# Autocompensation rule for oxide surfaces, with ZnO$(10\bar10)$

## Result

An oxide is built from cations with $Z$ valence electrons and $n$ anion neighbours each. Cutting a cation–anion bond leaves one dangling bond on each partner. In the bond-sharing count defined below,

$$
q_c=\frac{Z}{n},\qquad q_a=2-\frac{Z}{n}
$$

are the numbers of electrons held by a cation and by an anion dangling bond. A face with $N_c$ cation and $N_a$ anion dangling bonds per surface cell has, beyond the number that fills its anion dangling bonds,

$$
\boxed{\;\delta=\frac{Z}{n}\,(N_c-N_a)\;}
$$

electrons per cell. All anion dangling bonds can be filled and all cation dangling bonds emptied, with the face remaining neutral, exactly when

$$
\boxed{\;N_c=N_a\;}
$$

Such a face is called autocompensated. The bulk-terminated, non-polar ZnO$(10\bar10)$ face satisfies the condition: its outer plane consists of Zn–O dimers in rows, and each dimer carries one dangling bond of either kind. The condition does not by itself identify a non-polar or a stoichiometric face, because a polar face with suitable vacancies satisfies it too, as shown below.

## Premises and conventions

1. **Bonds.** In the bulk each cation is bonded to $n$ anions and each anion to $m$ cations. There are no cation–cation or anion–anion bonds, at the surface either.
2. **Sharing.** A cation divides its $Z$ valence electrons equally among its $n$ bonds, and an anion divides its $V$ valence electrons equally among its $m$ bonds. Each bond holds two electrons. These shares are a bookkeeping convention for neutral atoms, not ionic charges.
3. **Cutting.** Each cut bond leaves one orbital on each partner, with the share that this partner had contributed. Intact bonds keep their two electrons. Each face keeps the electrons of its own dangling bonds, so that it stays neutral.
4. **Levels.** All cation dangling bonds have the energy $\varepsilon_c$, all anion dangling bonds the energy $\varepsilon_a$, and $\Delta=\varepsilon_c-\varepsilon_a>0$. Electrons are independent, each orbital holds at most two of them, and the system is in its ground state.

For ZnO, $Z=2$, $V=6$ and $n=m=4$; the d shell of Zn is counted as core.

## Proof of the occupations

By premise 2 a cation puts $Z/n$ electrons into each bond. The bond holds two, so the anion supplies the remainder, $2-Z/n$. By premise 3 these shares stay on the two partners when the bond is cut. This gives $q_c$ and $q_a$.

The anion's own valence must agree with this remainder:

$$
V=m\left(2-\frac{Z}{n}\right).
$$

For ZnO the right-hand side is $4(2-1/2)=6$, as required. Hence a Zn dangling bond holds $1/2$ electron and an O dangling bond $3/2$.

## Proof of the counting condition

The dangling bonds of one surface cell together hold

$$
N_e=N_c\frac{Z}{n}+N_a\left(2-\frac{Z}{n}\right)
$$

electrons. Filled anion orbitals and empty cation orbitals require $N_e=2N_a$. The difference is

$$
\delta=N_e-2N_a=\frac{Z}{n}N_c-\frac{Z}{n}N_a=\frac{Z}{n}(N_c-N_a).
$$

Since $Z/n$ is positive, $\delta=0$ if and only if $N_c=N_a$.

If $N_c>N_a$, the anion orbitals are full and $\delta$ electrons per cell are left for the cation orbitals. If $N_c<N_a$, the anion orbitals lack $|\delta|$ electrons per cell.

The ground state does choose the filled–empty arrangement when the numbers are equal. Before any transfer, one pair of dangling bonds has the one-electron energy $(Z/n)\varepsilon_c+(2-Z/n)\varepsilon_a$. Afterwards it has $2\varepsilon_a$. The energy released per pair is therefore

$$
\frac{Z}{n}\varepsilon_c+\left(2-\frac{Z}{n}\right)\varepsilon_a-2\varepsilon_a=\frac{Z}{n}\,\Delta>0 .
$$

## The count survives coupling between dangling bonds

Neighbouring dangling bonds may overlap. Let the orbitals be orthonormal, and let a matrix $T$ couple cation orbitals to anion orbitals, with no coupling within either kind. Measured from the mean level $\bar\varepsilon=(\varepsilon_c+\varepsilon_a)/2$, the Hamiltonian is

$$
M=\begin{pmatrix}\tfrac{\Delta}{2}\,\mathbb 1 & T\\ T^\dagger & -\tfrac{\Delta}{2}\,\mathbb 1\end{pmatrix}.
$$

In its square the off-diagonal blocks are $\tfrac{\Delta}{2}T-\tfrac{\Delta}{2}T=0$ and the adjoint of this. Thus

$$
M^2=\begin{pmatrix}\tfrac{\Delta^2}{4}\mathbb 1+TT^\dagger & 0\\ 0&\tfrac{\Delta^2}{4}\mathbb 1+T^\dagger T\end{pmatrix}.
$$

The matrices $TT^\dagger$ and $T^\dagger T$ have no negative eigenvalues. Every eigenvalue $E$ of $M$ therefore obeys $|E|\ge\Delta/2$.

Now replace $T$ by $\lambda T$ and raise $\lambda$ from 0 to 1. The eigenvalues change continuously, and none can cross zero. At $\lambda=0$ there are $N_c$ positive and $N_a$ negative eigenvalues, so the same numbers hold at $\lambda=1$. The lower group of states takes $2N_a$ electrons, as it did without coupling. For a periodic surface the argument applies at each wave vector.

When $N_c=N_a$, the lower group is full, the upper group is empty, and a gap of at least $\Delta$ separates them. "Filled anion dangling bonds" then means the filled lower group, whose states may have some cation character.

For a row of dimers with period $a$, let $t$ be the real coupling within a dimer and $t'$ the real coupling of a cation orbital to the anion orbital of each adjacent dimer. The Bloch sum of the couplings is $T(k)=t+2t'\cos ka$, and the two bands are

$$
E_\pm(k)=\bar\varepsilon\pm\sqrt{\frac{\Delta^2}{4}+\left(t+2t'\cos ka\right)^2}.
$$

One dimer supplies $Z/n+2-Z/n=2$ electrons, which fill the lower band.

The wave vector $k$ runs across the Brillouin zone of the row in the plot of $E_\pm(k)$, with $t=\Delta/2$ held fixed and $t'=\Delta/8$ or $\Delta/4$ as illustrative couplings. No band enters the interval between the uncoupled levels $\varepsilon_a$ and $\varepsilon_c$. For $t'=\Delta/4$ the bands just reach these levels at the zone boundary, where $T(k)=0$ and the gap equals $\Delta$.

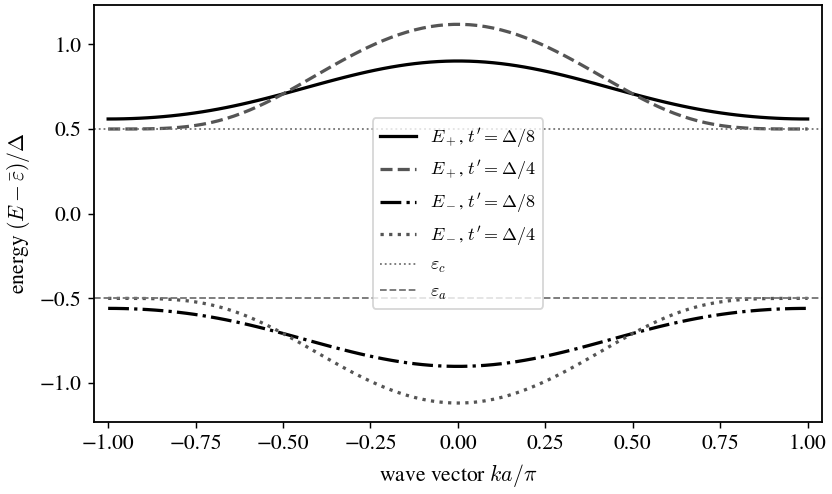

## Change of composition

Let $p$ cations and $q$ anions be added to a face per cell, with negative numbers for removal. Each bond site of an atom is either part of an intact bond or dangling. If $B$ is the number of intact bonds, counting sites on cations and on anions gives

$$
np=\Delta B+\Delta N_c,\qquad mq=\Delta B+\Delta N_a .
$$

Here $\Delta$ before a number denotes its change. Subtraction eliminates $\Delta B$:

$$
\Delta(N_c-N_a)=np-mq,\qquad \Delta\delta=Zp-\frac{mZ}{n}\,q .
$$

For ZnO, $\Delta\delta=2(p-q)$. This has two consequences for a face that was autocompensated:

- Removing whole Zn–O units, for which $p=q$, leaves it autocompensated. Missing dimers and missing dimer rows are included.
- Removing one O atom leaves two electrons in excess; removing one Zn atom leaves two too few.

The same site count, applied to a whole slab with $N_M$ cations and $N_X$ anions, gives

$$
N_c^{\rm tot}-N_a^{\rm tot}=nN_M-mN_X .
$$

In the bulk every bond has one end of each kind, so bulk composition means $nN_M=mN_X$. A slab of bulk composition therefore has equal totals over its two faces. If a symmetry operation that preserves the kind of atom exchanges the faces, each face separately has $N_c=N_a$. Without such an operation, an excess on one face may be offset by a deficit on the other.

## Other anion coordinations

The premise of two electrons per bond fixes $V=m(2-Z/n)$. For an oxide that does not satisfy this equation, replace the premise by closed anion shells. An anion then needs $Y=8-V$ electrons, and bulk neutrality requires $ZN_M=YN_X$. Together with $nN_M=mN_X$ this gives

$$
\frac{Y}{m}=\frac{Z}{n}.
$$

Each cation thus hands $Z/n$ electrons to each anion neighbour, and each anion receives exactly this amount from each cation neighbour. A missing anion leaves $Z/n$ electrons unplaced on the cation. A missing cation leaves the anion short by $Z/n$. The excess per cell is again $\delta=(Z/n)(N_c-N_a)$, where $N_c$ and $N_a$ now count missing neighbours. The condition $N_c=N_a$ is unchanged, with closed anion shells in place of filled dangling bonds.

## Application to ZnO$(10\bar10)$

### Atomic planes

Let $x$ be normal to the face, $y$ parallel to $[1\bar210]$ and $z$ parallel to the $c$ axis. Write $h=a/(2\sqrt3)$, and let $p,r$ now be integers. With the internal parameter $u$ of wurtzite, the atoms lie in two kinds of plane:

| Plane | Zn positions | O positions |
|---|---|---|
| A, $x=0$ | $(0,\;pa,\;rc)$ | $(0,\;pa,\;(r+u)c)$ |
| B, $x=h$ | $(h,\;(p+\tfrac12)a,\;(r+\tfrac12)c)$ | $(h,\;(p+\tfrac12)a,\;(r+\tfrac12+u)c)$ |

The pair repeats under the translation $(3h,a/2,0)$. The planes are therefore separated alternately by a narrow gap $h$ and a wide gap $2h$. Each plane has one Zn and one O atom per surface cell of area $ac$.

### Bonds across the gaps

Take the Zn atom at the origin of plane A. Its O neighbours are displaced by

- $(0,0,uc)$, within the plane;
- $(h,\pm a/2,(u-\tfrac12)c)$, two atoms across the narrow gap;
- $(-2h,0,(u-\tfrac12)c)$, one atom across the wide gap.

The first bond has the length $uc$. The other three have the common length

$$
d=\sqrt{\frac{a^2}{3}+\left(\tfrac12-u\right)^2c^2},
$$

because $h^2+a^2/4=4h^2=a^2/3$.

The compiled room-temperature lattice constants (arXiv:1206.3780) are $a=$ 3.25 Å and $c=$ 5.207 Å. With an assumed $u=$ 0.375, the two lengths are 1.95 Å and 1.99 Å. Counting Zn–O pairs closer than an assumed limit of 2.5 Å as bonded gives these four neighbours and no others.

For an O atom in plane A the displacements to its Zn neighbours have the same $x$ and $y$ components and reversed $z$ components. Its bonds are therefore distributed over the gaps in the same way. Atoms of plane B follow from those of plane A by the operation

$$
(x,y,z)\rightarrow\left(h-x,\;\tfrac a2-y,\;z+\tfrac c2\right),
$$

which maps Zn onto Zn and O onto O. It reverses the direction of $x$, so the assignment of bonds to narrow and wide gaps is preserved.

### Dimer rows and the count

A cut through the wide gap severs one bond of each atom in the outer plane. Per cell it leaves one Zn and one O dangling bond, so $N_c=N_a=1$.

In this outer plane, Zn and O are joined by the bond of length $uc$ along the $c$ axis. The next O atom in the opposite direction lies at the greater distance $(1-u)c$ and is not bonded. The plane therefore consists of separate dimers. They repeat with period $a$ along $[1\bar210]$, forming rows, and successive rows are a distance $c$ apart.

The four dangling-bond electrons of two dimers, for example, fill the two O dangling bonds and leave the two Zn dangling bonds empty. No change of the surface period is needed for the count.

A cut through the narrow gap severs two bonds of each outer atom. It gives $N_c=N_a=2$ and is autocompensated as well. The rule does not distinguish the two terminations; the wide-gap cut is the one with fewer broken bonds.

The operation above also exchanges the two faces of a slab consisting of one A–B pair. For a slab of several pairs, the same operation followed by a lattice translation does so. The slab theorem thus confirms $N_c=N_a$ on each face.

### Comparison with the basal faces

On the basal planes, consider the cut through the bonds parallel to the $c$ axis. There is one such bond per cell, with Zn below and O above. The lower crystal ends in a Zn dangling bond and the upper one in an O dangling bond.

| Face and cell | $N_c$ | $N_a$ | Electrons $N_e$ | Needed $2N_a$ | Excess $\delta$ |
|---|---:|---:|---:|---:|---:|
| $(10\bar10)$, wide-gap cut | 1 | 1 | 2 | 2 | 0 |
| $(10\bar10)$, narrow-gap cut | 2 | 2 | 4 | 4 | 0 |
| Basal, Zn-terminated | 1 | 0 | 1/2 | 0 | 1/2 |
| Basal, O-terminated | 0 | 1 | 3/2 | 2 | −1/2 |
| Basal, Zn-terminated, $2\times2$, one Zn missing | 3 | 3 | 6 | 6 | 0 |

The last row follows by direct count. Three of four Zn atoms remain, each with one dangling bond. The missing atom had three bonds to O atoms below it, so three O dangling bonds appear. This polar, non-stoichiometric face satisfies $N_c=N_a$, which proves that the condition alone does not imply a non-polar cut.

## Numerical illustration: electrons on the dimer rows

For the wide-gap ZnO$(10\bar10)$ face, the areal density of dimers is

$$
\sigma=\frac{1}{ac}.
$$

The lattice constants above give $\sigma=$ 5.91 × 10¹⁴ cm$^{-2}$. This is the density of Zn dangling bonds and also that of O dangling bonds.

In the count, each Zn dangling bond passes $Z/n=1/2$ electron to an O dangling bond. The areal density of transferred electrons is $\sigma Z/n=$ 2.95 × 10¹⁴ cm$^{-2}$. Along a single row this amounts to 1.54 electrons per nm. After the transfer $\delta=0$.

Now let a given fraction $\theta=$ 1 % of the O atoms in the outer plane be missing, with all Zn atoms retained. Per cell, $p=0$ and $q=-\theta$, so the composition formula gives

$$
\sigma\,\delta=\frac{mZ}{n}\,\theta\,\sigma=2\theta\sigma .
$$

The result is an excess of 1.18 × 10¹³ electrons per cm$^2$ beyond the filled O dangling bonds. Removing the same fraction of outer Zn atoms makes $p=q$ and restores $\delta=0$.